# Electron share and area share in an uneven channel

**Exercise**

Below threshold, the channel of a cooled silicon transistor holds few electrons. Charges in the oxide shift the local subband edge by an energy $U$ from its mean. In the model used here, $U$ varies slowly from place to place and has a Gaussian distribution of standard deviation $s$. The electrons are in equilibrium at temperature $T$ and dilute everywhere, so the local density is proportional to $e^{-U/kT}$.

The figure shows the logarithms of this density, of the frequency of places with shift $U$, and of their product. The square marks a flat channel, with the same edge everywhere, that has the same mean density as the uneven one.

1. Find $T$ and $s$ from the two broken curves.
2. By what factor does the mean density exceed that of a flat channel with its edge at $U=0$? Justify your reading from the shape of the white curve.
3. Take the edge of the flat channel marked by the square as a dividing line. What share of the electrons in the uneven channel sits in places with a lower edge than this? What share of the area do those places cover? Write down a guess for the electron share before you calculate.

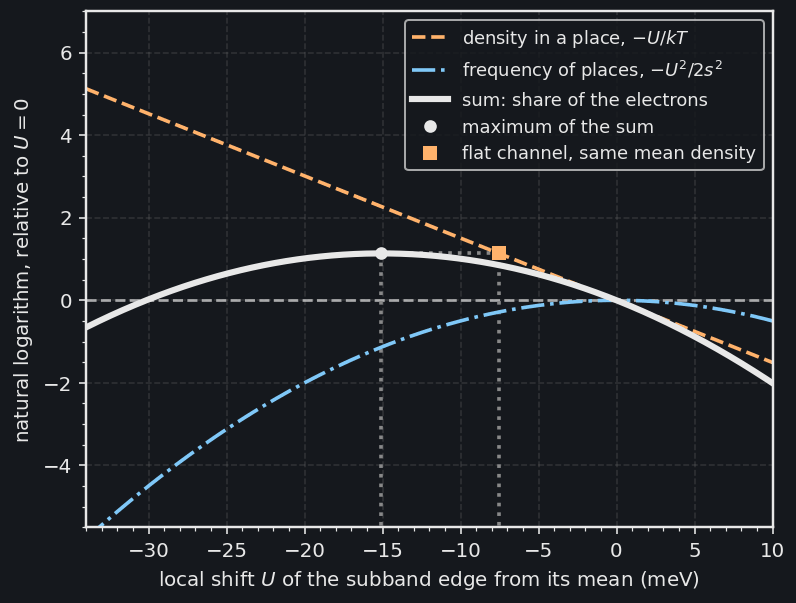

**Solution**

**1.** At $U=-20$ meV the orange line stands at about 3.0, so $kT\approx20/3.0\approx6.7$ meV and $T\approx77$ K, the temperature of liquid nitrogen. At the same $U$ the blue curve stands at $-2.0$. From $20^2/2s^2=2.0$ (energies in meV) follows $s=10$ meV.

**2.** Adding a straight line to a parabola moves its top but leaves its curvature alone. The white curve is therefore the blue one, displaced. Exponentiated, both are Gaussians of width $s$, and the areas under them differ only by the ratio of their peak heights. The area under the blue one represents the flat channel at $U=0$, and the area under the white one represents the uneven channel. The height of the white maximum is thus the logarithm of the factor we want. It reads about 1.1, which gives $e^{1.1}\approx3$.

**3.** A common guess is one half: if a single edge reproduces the density, it ought to describe the surroundings of an average electron. The positions of the two markers say otherwise.

The electrons are distributed over $U$ as a Gaussian of width $s$ centred below the circle. The square lies to the right of that centre, by 7.5 meV or $0.75\,s$. With $\Phi$ the cumulative normal distribution, the share of electrons in places lower than the square is

$$\Phi(0.75)\approx0.77 .$$

The places themselves are distributed around $U=0$, and the square lies $0.75\,s$ to the left of that. The area share is

$$\Phi(-0.75)\approx0.23 .$$

So about three quarters of the electrons occupy less than a quarter of the area, and all of these see a lower edge than the "equivalent" channel has.

The two shares add up to one because the square lies exactly midway between the circle and $U=0$. This is a property of parabolas. At $U=0$ the blue curve is level, so the white curve has the slope of the orange line there, and the orange line is its tangent. A tangent to a parabola reaches the height of the vertex halfway along the horizontal distance to it. The square sits at that point, since it marks where the orange line is as high as the white maximum.

The physics behind the factor of two can be read on the vertical line through the circle. Follow it up to the orange line for the gain in local density, then compare the blue curve for the rarity of such places: rarity cancels half of the logarithmic gain. The flat channel has to match only what is left, so a smaller shift is enough. An electron in the uneven channel still sits at the full depth.

The midpoint rule holds for any $s$ and $T$ in this model. What changes is the distance from square to circle, $s^2/2kT$, which is $s/2kT$ in units of the width. Cooling at fixed $s$ therefore crowds a larger share of the electrons into a smaller share of the area, for as long as the low places remain dilute.